A light pulse frees holes in a film of amorphous Ge$_2$Sb$_2$Te$_5$ at 300 K. Recombination centres remove free holes within nanoseconds, yet in this rate model, built on rough material parameters, free holes are still present hundreds of nanoseconds later. Three peak positions show what keeps them alive, and how long a hole sits in a trap each time.

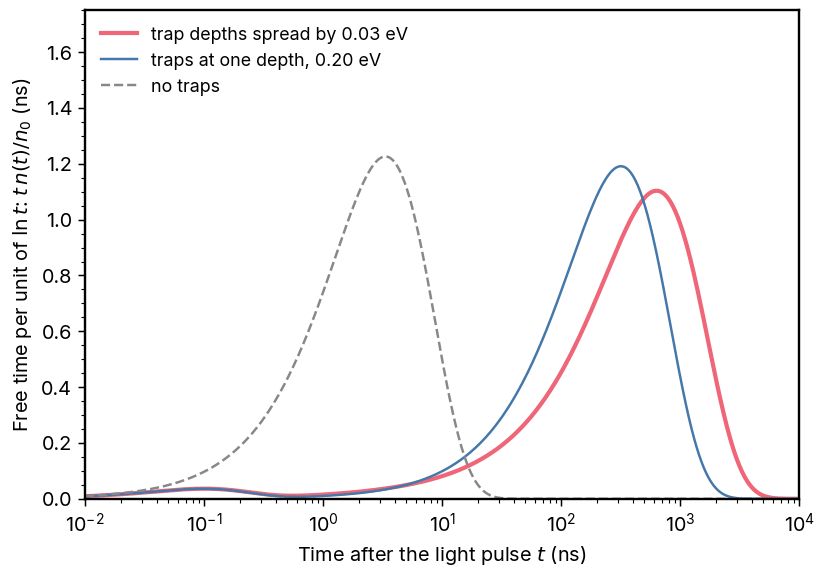

The plotted quantity is time multiplied by the free fraction $n/n_0$. For a decay $e^{-t/\tau}$, the product $t\,e^{-t/\tau}$ peaks at $t=\tau$, so each well-separated hump marks a decay time. Read three:

- dashed peak, loss alone: $3.3\pm0.2$ ns
- small early hump of the blue curve, mainly capture: $0.10\pm0.02$ ns
- large late hump of the blue curve: $320\pm20$ ns

A hole therefore needs about 3.3 ns of freedom to be lost, but gets only 0.10 ns at a stretch. After its first capture it must escape, on average,

$$N\approx\frac{3.3}{0.10}=33$$

times before a centre takes it. The late decay time consists of these $N$ stays in traps plus the 3.3 ns of freedom, so one stay lasts

$$\tau_{\rm trap}\approx\frac{320-3.3}{33}\approx10\ \text{ns}.$$

The flat top of the early hump dominates the uncertainty: its 20% gives $\tau_{\rm trap}=10\pm2$ ns.

So the late holes exist because the centres can reach them for only about 1% of the time. Now compare the heights of the dashed peak and the late blue one. For a single exponential, the area under its hump is $e$ times the peak height, and area here is free time. Traps hardly reduce a hole's free time in the late hump; they postpone it.

This protection rests on an assumption: a trapped hole cannot recombine with an electron. If it could do so fast enough, the late hump would disappear. The salmon curve, with traps of many depths, has no single $\tau_{\rm trap}$ to extract.